# Does a growing copper grain feel its own curvature?

A defect-free grain inside nanotwinned copper grows by removing interfaces. As it grows, it also stretches its own boundary. This guide first derives the driving pressure with that stretching left out, then puts it back.

**Model and conventions.** The copper consists of regular hexagonal columns of flat-to-flat width $D$. Flat twin boundaries cross each column at right angles to its axis, a distance $s$ apart. The free energies per area are $\gamma_t$ for twin boundaries, $\gamma_b$ for boundaries between columns, and $\gamma_g$ for the boundary of the invading grain. All three are uniform, and energies of junction lines are left out. A positive pressure makes the grain grow, and its boundary moves at mobility $M$ times pressure.

## Step 1: Count what the grain removes

**Predict:** how much column boundary does a unit volume contain? Remember that each face belongs to two columns.

A hexagon of flat-to-flat width $D$ has side $D/\sqrt3$, perimeter $2\sqrt3\,D$ and area $\sqrt3\,D^2/2$. Assigning half of each face to each neighbour gives

$$\frac{\tfrac12\cdot 2\sqrt3\,D}{\sqrt3\,D^2/2}=\frac{2}{D}.$$

Twin boundaries contribute one cross-section per length $s$, hence an area per volume of $1/s$. Removing both kinds releases the energy per volume

$$P=\frac{\gamma_t}{s}+\frac{2\gamma_b}{D}.$$

## Step 2: Find the hidden assumption

Let a flat boundary of area $A$ advance by $\delta x$. It sweeps the volume $A\,\delta x$ and releases $PA\,\delta x$. Its own area stays $A$, so its own energy $\gamma_g A$ does not change. The driving pressure is therefore $P$ and the speed is $MP$.

The assumption sits in the words "its own area stays $A$". They hold for a flat boundary that moves along its normal.

**Predict:** if the grain is a sphere, does its own boundary speed up or slow down its growth?

## Step 3: Drop the assumption

Take a spherical grain of radius $R$, surrounded by columns on all sides. The interface area it has removed depends on where its centre lies. Averaged over all positions of the centre, that area is the area per volume times the volume of the sphere.

The twins show why. A plane at distance $z$ from the centre cuts the sphere in a disc of area $\pi(R^2-z^2)$. Averaging over the position of a stack with spacing $s$ gives

$$\frac1s\int_{-R}^{R}\pi(R^2-z^2)\,dz=\frac{4\pi R^3}{3s}.$$

The same averaging over positions applies to the column boundaries. The mean energy of forming the grain is thus

$$G(R)=4\pi R^2\gamma_g-\frac{4\pi R^3}{3}P.$$

**Pause and differentiate.** Which area must you divide by to turn the energy released per unit of radius into a pressure?

It is the area of the sphere, $4\pi R^2$:

$$P_{\text{net}}=-\frac{1}{4\pi R^2}\frac{dG}{dR}=P-\frac{2\gamma_g}{R}.$$

The boundary slows the growth. We now let the sphere keep its shape and respond to this mean pressure. Its speed is

$$\frac{dR}{dt}=MP\left(1-\frac{R_c}{R}\right),\qquad R_c=\frac{2\gamma_g}{P}.$$

The fractional correction to the speed is $-R_c/R$. It vanishes as $R\to\infty$, which recovers the flat boundary. At $R=R_c$ the net pressure is zero, and below $R_c$ the sphere shrinks.

## Step 4: Bound the correction before using numbers

Set $\gamma_g=\gamma_b$, so that the invading boundary costs as much per area as a column boundary.

**Predict:** which is larger, $R_c$ or the column width $D$?

Inserting $P$ gives

$$R_c=\frac{2\gamma_b}{\gamma_t/s+2\gamma_b/D}=\frac{D}{1+\dfrac{\gamma_t D}{2\gamma_b s}}.$$

The denominator exceeds 1 for positive energies, so $R_c<D$. The fractional loss of speed is then smaller than $D/R$, whatever positive values $\gamma_t$ and $\gamma_b$ have. The geometry alone sets this ceiling.

## Step 5: Put in the columns

The columns are 200 nm wide and the twin spacing is 100 nm. For the model, assume $\gamma_t=$ 0.03 J/m² and $\gamma_b=\gamma_g=$ 0.6 J/m². Assume also that the grain has a radius of 1000 nm at the start and is followed until it reaches 2000 nm.

| Quantity | Model value |
|---|---|
| Twin part of the pressure, $\gamma_t/s$ | 0.300 MPa |
| Column part of the pressure, $2\gamma_b/D$ | 6 MPa |
| Pressure on a flat boundary, $P$ | 6.30 MPa |
| Radius of zero net pressure, $R_c$ | 190 nm |
| Opposing pressure at the start, $2\gamma_g/R$ | 1.20 MPa |
| Net pressure at the start | 5.10 MPa |

At the starting radius, curvature removes 19.0 percent of the speed. The ceiling $D/R$ is 20 percent. At the final radius the loss has fallen to 9.52 percent, because it varies as $1/R$.

## Step 6: Turn lost speed into lost time

**Predict:** do you need the mobility to find by what factor curvature lengthens the growth from $R_1$ to $R_2$?

For $R_1>R_c$ and constant $M$, separate the variables:

$$t=\frac{1}{MP}\int_{R_1}^{R_2}\frac{R\,dR}{R-R_c}
=\frac{1}{MP}\left[R_2-R_1+R_c\ln\frac{R_2-R_c}{R_1-R_c}\right].$$

Without curvature the time is $t_0=(R_2-R_1)/(MP)$. The mobility cancels in the ratio. To first order in $R_c$,

$$\frac{t}{t_0}\approx 1+\frac{R_c}{R_2-R_1}\ln\frac{R_2}{R_1}.$$

For the model grain, this first correction gives a factor of 1.13. The full logarithm gives 1.15. The flat-boundary estimate therefore makes the growth time too short by 13.3 percent of the full time.

## Step 7: Test yourself by turning the sphere inside out

Now let a spherical island of twinned columns remain inside the defect-free grain. Its radius is $R$, and its boundary moves inward.

**Predict:** what happens to the sign of the correction?

Both energies now fall as the island shrinks. Its mean excess energy is $4\pi R^2\gamma_g+\tfrac43\pi R^3P$, so the pressure that moves its boundary inward is

$$P_{\text{in}}=P+\frac{2\gamma_g}{R}.$$

At a radius of 1000 nm the island's boundary moves 1.47 times as fast as that of the growing grain of the same radius. The interfaces being removed are the same in both cases. The difference comes from the boundary's own area, which grows in one case and shrinks in the other.

The plot below shows both pressures against the radius, for $D=$ 200 nm, $s=$ 100 nm, $\gamma_t=$ 0.03 J/m² and $\gamma_b=\gamma_g=$ 0.6 J/m². The two curves lie equally far above and below the flat-boundary value $P$ and approach it as $R$ increases. Only the curve for the growing grain crosses zero, at $R_c=$ 190 nm.

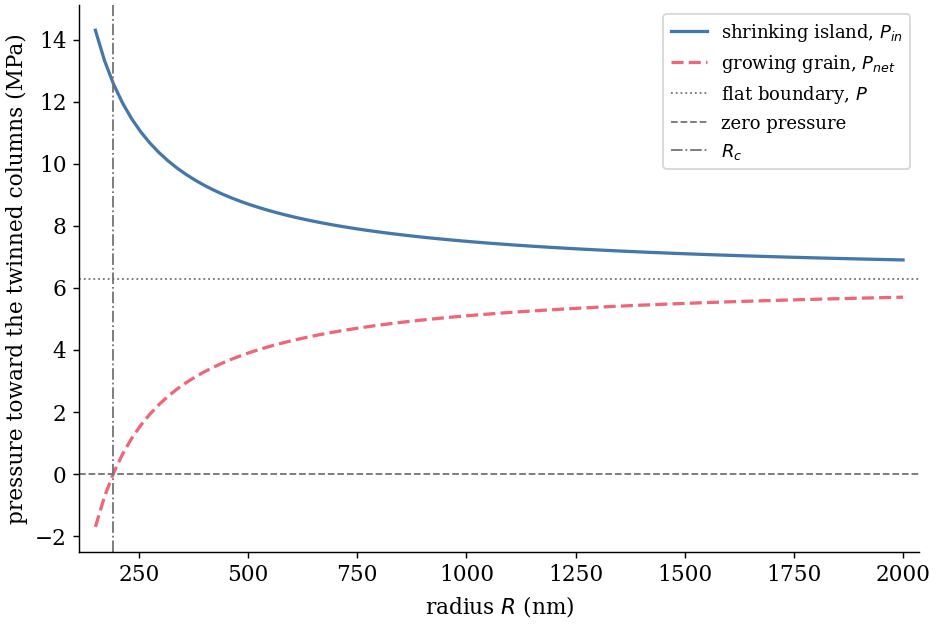

